# Diffusive smoothing of a buried bump during multilayer growth

## Statement

A flat film of thickness $z$ has its growth front at height $z$. Above a particle on the substrate the front lies at $z+h(\mathbf r,z)$, where $\mathbf r$ is the position in the plane of the substrate and $r=|\mathbf r|$. Let $h$ obey the linear growth law

$$\frac{\partial h}{\partial z}=\nu\,\nabla^2 h ,\qquad \nu>0,$$

with the two-dimensional Laplacian and a constant $\nu$, which has the dimension of a length. If the front starts as $h(r,0)=h_0e^{-r^2/w_0^2}$, then after a film thickness $D$

$$h(r,D)=h_0\,\frac{w_0^2}{w^2}\,e^{-r^2/w^2},\qquad w^2=w_0^2+4\nu D .$$

The bump stays Gaussian, and its volume $V=\pi h_0w_0^2$ is conserved.

The smallest polynomial model that contains the width law has two basis functions, $1$ and $r^2$. It reduces the growth law to a $2\times2$ matrix whose exponential ends after the linear term.

**Numbers.** A particle 30 nm wide lies under 280 nm of Mo/Si. The width is read as the full width at half maximum, $W=2\sqrt{\ln 2}\,w$. The model stack has one assumed smoothing length $\nu=$ 0.5 nm for all its layers, and the bump has an assumed initial height $h_0=$ 5 nm.

| Quantity | At the substrate | At the top of the stack |
|---|---|---|
| $w$ (nm) | 18.0 | 29.7 |
| Full width at half maximum (nm) | 30 | 49.5 |
| Height (nm) | 5 | 1.83 |
| Volume (nm³) | 5100 | 5100 |

## The two-function model

Weight the profile with each basis function and integrate over the plane:

$$V=\int h\,d^2r,\qquad M=\int r^2h\,d^2r .$$

Let $h$ be smooth, and let $h$ and its gradient fall off faster than any power of $1/r$. Green's identity then moves the Laplacian onto the weight $f$ without boundary terms:

$$\frac{d}{dz}\int f\,h\,d^2r=\nu\int f\,\nabla^2h\,d^2r=\nu\int h\,\nabla^2f\,d^2r .$$

Since $\nabla^2 1=0$ and $\nabla^2r^2=4$, the two moments form a closed system:

$$\frac{d}{dz}\begin{pmatrix}V\\M\end{pmatrix}=\nu G\begin{pmatrix}V\\M\end{pmatrix},\qquad G=\begin{pmatrix}0&0\\4&0\end{pmatrix}.$$

One function does not suffice: $1$ alone gives the volume but no width, and $r^2$ alone is not closed, because its Laplacian is a constant.

The matrix satisfies $G^2=0$, so

$$e^{\nu DG}=\begin{pmatrix}1&0\\4\nu D&1\end{pmatrix},\qquad V(D)=V(0),\qquad M(D)=M(0)+4\nu D\,V(0).$$

**From moments to width and height.** A Gaussian of height $a$ and width parameter $w$ has

$$V=\pi a w^2,\qquad M=\pi a w^4 .$$

Hence $w^2=M/V$ and $a=V/(\pi w^2)$. Inserting the solution of the matrix equation gives

$$w^2=w_0^2+4\nu D,\qquad a=h_0\frac{w_0^2}{w_0^2+4\nu D}.$$

**The Gaussian solves the full equation.** Two moments do not fix a shape, so the Gaussian form needs its own proof. Put $s(z)=w_0^2+4\nu z$ and $h=(V/\pi s)\,e^{-r^2/s}$. Differentiation gives

$$\frac{\partial h}{\partial z}=4\nu\left(\frac{r^2}{s^2}-\frac1s\right)h,\qquad
\nabla^2h=\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial h}{\partial r}\right)=4\left(\frac{r^2}{s^2}-\frac1s\right)h .$$

The first expression is $\nu$ times the second at every $r$ and $z$, and $h$ has the required form at $z=0$. The heat equation has one bounded solution for bounded continuous initial data, so this is the profile of the bump.

**Thickness that halves the height.** Setting $a=h_0/2$ gives $4\nu D_{1/2}=w_0^2$, hence

$$D_{1/2}=\frac{w_0^2}{4\nu}.$$

For the model stack this is 162 nm, which is less than the full thickness. At $D_{1/2}$ the width has grown by the factor $\sqrt2$.

## Comparison with the general solution

Define the Fourier transform by $\hat h(\mathbf k)=\int h\,e^{-i\mathbf k\cdot\mathbf r}d^2r$, with $k=|\mathbf k|$. The growth law becomes $\partial\hat h/\partial z=-\nu k^2\hat h$, so

$$\hat h(\mathbf k,D)=e^{-\nu k^2D}\,\hat h(\mathbf k,0).$$

For the Gaussian bump $\hat h(k,0)=\pi h_0w_0^2e^{-k^2w_0^2/4}$. With $q=kw_0$ and the Bessel function $J_0$, the inverse transform is

$$h(r,D)=\frac{h_0}{2}\int_0^\infty q\,J_0\!\left(\frac{qr}{w_0}\right)e^{-q^2/4}\,e^{-\nu Dq^2/w_0^2}\,dq .$$

Numerical integration of this expression gives the right-hand column; the middle column uses the closed form from the two-function model.

| Height at the top of the stack | Two-function model (nm) | Fourier integral (nm) |
|---|---|---|
| On the axis, $r=0$ | 1.8348 | 1.8348 |
| At half the final full width, $r=W(D)/2$ | 0.91738 | 0.91738 |

The first row tests the height law and the second the width law.

**Other initial shapes.** The factor $e^{-\nu k^2D}$ is the transform of the kernel

$$K(r)=\frac{1}{4\pi\nu D}\,e^{-r^2/(4\nu D)},$$

so any integrable initial profile is convolved with $K$. The kernel has unit volume, zero first moment and second moment $4\nu D$. Writing the final position as the sum of an initial position and a kernel displacement, and expanding its square, gives

$$V(D)=V(0),\qquad M(D)=M(0)+4\nu D\,V(0)$$

for every integrable profile with finite $M(0)$. The two-function model therefore gives the volume and the second moment of these profiles as well. The height law uses the Gaussian shape in addition.

A flat disc shows the difference. Give it radius $R=\sqrt2\,w_0$ and height $H=h_0/2$. Then

$$V=\pi R^2H=\pi h_0w_0^2,\qquad M=\frac{\pi R^4H}{2}=\pi h_0w_0^4,$$

the same two moments as the Gaussian bump. Its height on the axis after smoothing is

$$h_{\rm disc}(0,D)=H\int_0^R K(r)\,2\pi r\,dr=\frac{h_0}{2}\left(1-e^{-w_0^2/(2\nu D)}\right).$$

With the model parameters this is 1.72 nm, below the 1.83 nm of the Gaussian bump. Both profiles have the same volume and the same mean square radius $M/V=w^2=$ 885 nm² at the top of the stack, but different central heights.

The film thickness $D$ is varied in the plot of both central heights, with $\nu=$ 0.5 nm, $h_0=$ 5 nm and $w_0=$ 18.0 nm held fixed. The disc starts at half the height of the Gaussian bump and stays below it, but the two curves draw together as the film thickens.

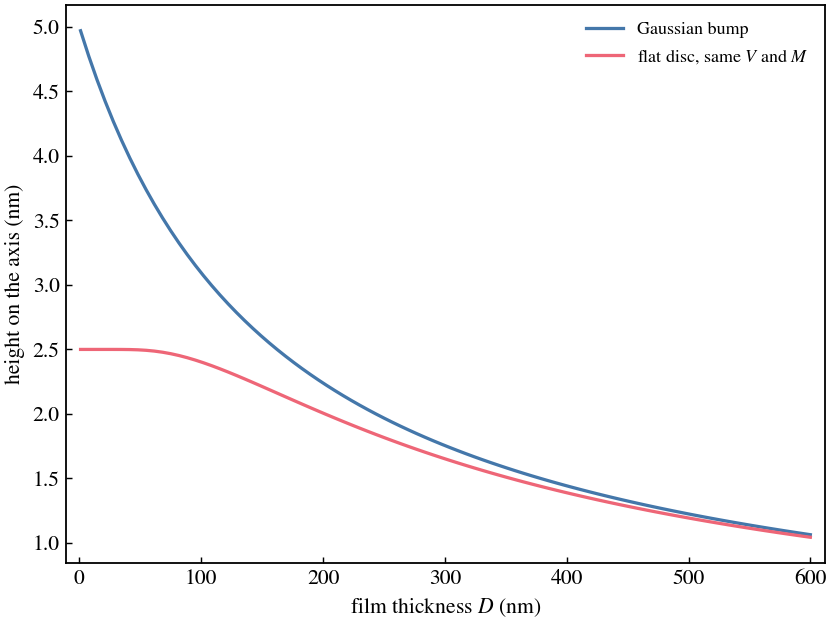

